SOLITON CHARGE ON A RICE–MELE CHAIN: WHAT THE FILLED CONTINUUM LOSES

1. Model and conventions

I take spinless electrons on a chain of cells of length a. In each cell site B lies to the left of site A. The site energies are +Δ on A and −Δ on B, with Δ > 0. The hopping inside a cell is t₁ = t + m/2, and the hopping from A to the B site of the next cell on the right is t₂ = t − m/2.

For Bloch amplitudes with wave number K, the matrix element that takes B to A is t₁ + t₂ exp(iKa). I set K = π/a + k and expand to first order in ka and m/t:

  t₁ + t₂ exp(iKa) → m − i t a k.

With ħv = ta and k → −i∂ₓ, the chain becomes a Dirac problem for the two components (A, B):

  H = −iħv σ_y ∂ₓ + m(x) σ_x + Δ σ_z.

In block form the diagonal is (Δ, −Δ), the lower left entry is D = ħv∂ₓ + m(x), and the upper right entry is D† = −ħv∂ₓ + m(x). The premises are |m| ≪ t, Δ ≪ t and an m(x) that varies slowly over one cell.

The soliton is the kink

  m(x) = m₀ tanh(κx), κ = m₀/ħv, m₀ > 0.

I count charge with the form that is odd under exchange of particles and holes:

  N = ½ ∫ dx Σ_c [ψ_c†, ψ_c] = Σₙ (νₙ − ½),

where c runs over the two components and νₙ is the occupation of mode n. On the chain this subtracts half an electron per site. The electric charge is −eN.

In the vacuum, levels with E < 0 are filled and levels with E > 0 are empty, so

  N_vac = −½ Σₙ sign(Eₙ).

The sum carries a damping factor that depends on |Eₙ| and is removed at the end. A level at E = 0 has no sign and contributes ν − ½ = ±½ instead. I add the mode densities at fixed x first and integrate over x afterwards, which gives the charge that sits at the kink and leaves out the remote ends of the chain.

2. The level in the gap

The equation D u₀ = 0 has the normalised solution

  u₀(x) = √(κ/2) / cosh(κx).

The spinor (u₀, 0) therefore obeys Hψ = +Δψ. It lives on the A sites, and its energy lies inside the gap, whose edges are ±√(m₀² + Δ²).

3. WRONG ATTEMPT (this section ends in a false result)

I want the charge of the kink with the level at +Δ empty, and then with it filled.

(a) The kink adds one level to the gap, at E = +Δ.
(b) The states below the gap stay filled, so they contribute the same charge as in the uniform chain, which is zero.
(c) With the level empty, N = 0. With the level filled, N = 1.

Wrong answer: the soliton carries the integer charges 0 and 1, whatever the site energies are.

4. The symptom

Conjugation by σ_z reverses the signs of the σ_x and σ_y terms and keeps the σ_z term:

  σ_z H(Δ) σ_z = −H(−Δ).

If φ is a mode of H(Δ) at energy E, then σ_z φ is a mode of H(−Δ) at energy −E with the same density. The formula for N_vac then requires

  N_vac(−Δ) = −N_vac(Δ).

I test the attempt against this. For +Δ the gap level has positive energy and is empty in the vacuum, so the attempt gives 0. For −Δ the gap level has negative energy and is filled in the vacuum, so the attempt gives 1. The symmetry demands 1 = −0, which is false.

The case Δ = 0 shows what is missing. There the symmetry maps the kink onto itself and exchanges the empty zero mode with the filled one. The two charges must be opposite, and they differ by 1, so they are −½ and +½. The attempt is off by half an electron: the half state that the filled continuum has lost.

5. The faulty line

Line (b) is at fault. It infers an unchanged charge from an unchanged occupation. The states below the gap do stay filled, but their density near the kink changes. The set of modes is complete with and without the kink, so the weight of the new level at each x has to come out of the two continua. What comes out of the lower one is missing charge.

6. Mended derivation

First I need the continuum modes. For the chosen kink,

  D D† = −(ħv)² ∂ₓ² + m₀²,

because m² + ħv m′ = m₀² tanh²(κx) + m₀²/cosh²(κx) = m₀². Its eigenfunctions are the plane waves w = exp(ikx), with eigenvalue ω² = (ħv)²(k² + κ²). The partner on the A sites is u = D†w/ω, and

  |w|² = 1,
  |u|² = [k² + κ² tanh²(κx)]/(k² + κ²) = 1 − κ²/[(k² + κ²) cosh²(κx)].

In the space spanned by (u, 0) and (0, w), H is the 2 × 2 matrix with diagonal (Δ, −Δ) and off-diagonal entries ω. Its eigenvalues are ±E with E = √(ω² + Δ²). The lower state has weight ½(1 − Δ/E) on A and ½(1 + Δ/E) on B. The upper state has these weights exchanged.

The density of a lower continuum state therefore differs from its uniform value 1 by

  −½(1 − Δ/E) κ²/[(k² + κ²) cosh²(κx)].

I integrate over x with ∫ dx/cosh²(κx) = 2/κ, and over k with the measure dk/2π. With s = k/κ and g = Δ/m₀, the filled continuum loses

  f = (1/2π) ∫ ds [1 − g/√(1 + g² + s²)]/(1 + s²), s from −∞ to ∞.

The first term integrates to π. The second has the antiderivative arctan[gs/√(1 + g² + s²)] and gives 2 arctan g. Hence

  f = ½ − (1/π) arctan(Δ/m₀) = (1/π) arctan(m₀/Δ).

For the upper continuum Δ/E changes sign, so the loss is ½ + (1/π) arctan(Δ/m₀) = 1 − f. The two losses add up to one state, the one that now sits in the gap.

Now I put these into the vacuum charge. In the sum over signs, the uniform parts of the states at +E and −E cancel for each k. What remains converges, so the damping factor can be removed:

  N_vac = −½ [ +1 − (1 − f) + f ] = −f.

The +1 is the gap level, −(1 − f) is the change of the upper continuum, and +f is the change of the lower continuum, −f, counted with sign −1. Filling the gap level adds one electron. The mended answer is

  level empty: N = −(1/π) arctan(m₀/Δ),
  level filled: N = 1 − (1/π) arctan(m₀/Δ).

As Δ → 0 from above, f → ½ and the charges become −½ and +½, as the symmetry required. The x dependence of all terms is the same, so the vacuum charge density is −f |u₀(x)|², localised at the kink.

7. The same charge from a turning mass

I write the mass term as β(m₁ + iγ₅m₂) with β = σ_x and γ₅ = −σ_y. Then m₁ = m and m₂ = Δ. With M = √(m₁² + m₂²) and tan θ = m₂/m₁, the angle θ being followed continuously, the mass term is M(cos θ σ_x + sin θ σ_z).

Let θ(x) = θ₀ + ε(x) with small ε. A constant rotation about σ_y removes θ₀ and leaves the kinetic term alone. What remains is h(k) = ħvk σ_y + M σ_x with the perturbation Mε(x) σ_z. For the component ε_q exp(iqx), first-order perturbation theory with the lower band filled gives the density

  ρ_q = −Mε_q ∫ (dk/2π) T/(E_k + E_k′), k′ = k + q,
  T = tr[P₊(k′) σ_z P₋(k) + P₋(k′) σ_z P₊(k)],

where P± = ½(1 ± h/E) projects on the two bands and E_k = √((ħvk)² + M²). The trace is

  T = −i M ħv q/(E_k E_k′).

To first order in q this leaves

  ρ_q = i q ε_q ∫ (dk/2π) ħv M²/(2E_k³) = i q ε_q/2π.

A small change of M enters with σ_x in place of σ_z, and its trace vanishes. For a slowly varying mass, to first order in gradients, ρ = θ′(x)/2π, and so

  N_vac = Δθ/2π.

The opposite sign convention for γ₅ reverses the sign of m₂ and with it the sign of this formula.

For the kink with Δ > 0, θ runs from π − arctan(Δ/m₀) through π/2 down to arctan(Δ/m₀). This gives Δθ = −2 arctan(m₀/Δ) and N_vac = −f, in agreement with the mode count, which did not assume a slow turn.

8. Size of the error on the Rice–Mele chain

I assume t = 2.5 eV, a = 0.25 nm, m₀ = 0.3 eV and Δ = 0.1 eV. These are parameters of a model chain. They give m₀/t = 0.120 and a kink length 1/κ = ta/m₀ = 2.08 nm, longer than the cell.

The filled continuum loses f = 0.398 of a state. The results are:

  level empty: attempt 0, mended −0.398
  level filled: attempt 1, mended 0.602

The attempt is too high by 0.398 electrons in both cases. In electric charge, the soliton with the empty level carries +0.398 e where the attempt finds none.

Putting back a full half state would also be wrong here. That repair gives N = −½ for the empty level and misses the mended value by −(1/π) arctan(Δ/m₀) = −0.102. The share is one half at Δ = 0, and unequal site energies change it. With the same m₀ and three assumed values of Δ:

  Δ (eV)  |  mended N, level empty  |  error of the attempt  |  error with ½ put back
  0.03  |  −0.468  |  +0.468  |  −0.0317
  0.1  |  −0.398  |  +0.398  |  −0.102
  0.3  |  −0.250  |  +0.250  |  −0.250

At fixed m₀ the error of the attempt falls as Δ grows, since f = (1/π) arctan(m₀/Δ), while the error of the half-state repair grows.

The mended charge with the level empty is set against the attempt's 0 and the half-state repair's −½, as Δ varies at fixed m₀ = 0.3 eV. It starts near −½ at small Δ and rises towards 0. At Δ = m₀ it lies midway between the two wrong values, so the half-state repair is closer below this point and the attempt is closer above it.

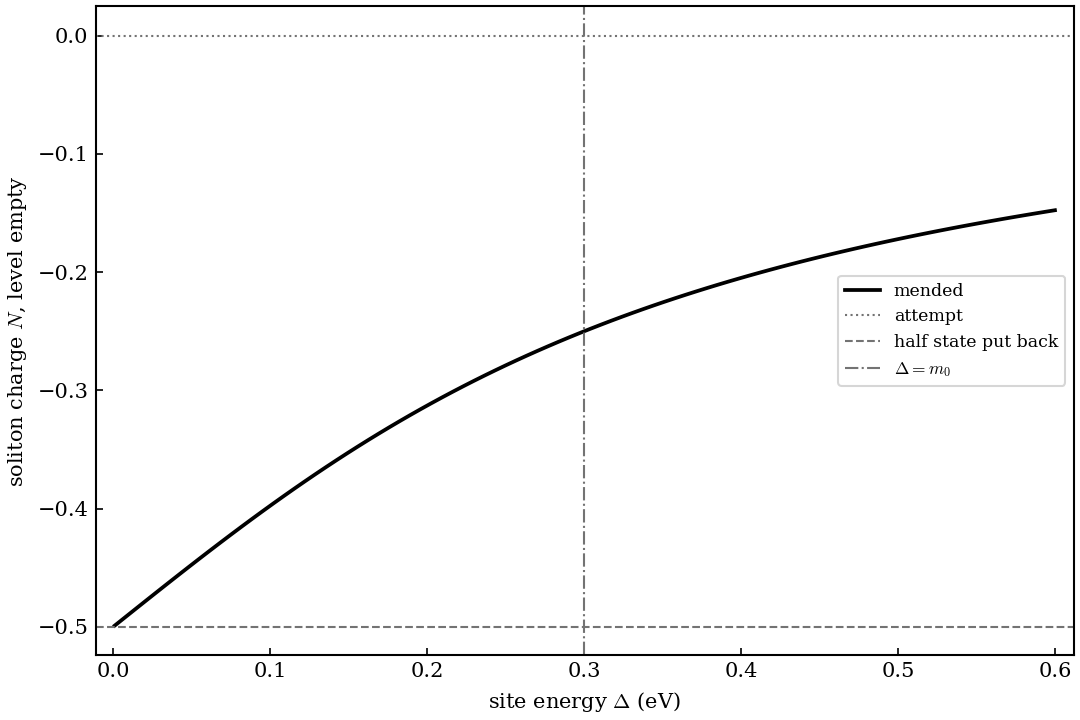

9. Check with a soliton pair

Exchanging A and B and reflecting x → −x turns H with mass m(x) and site energy Δ into H with m(−x) and −Δ. An antikink at Δ thus has the vacuum charge of a kink at −Δ, which by section 4 is +f. A well-separated kink and antikink carry −f + f = 0 together, and filling or emptying a gap level changes the total by one. The fraction belongs to each soliton, and the pair has an integer charge.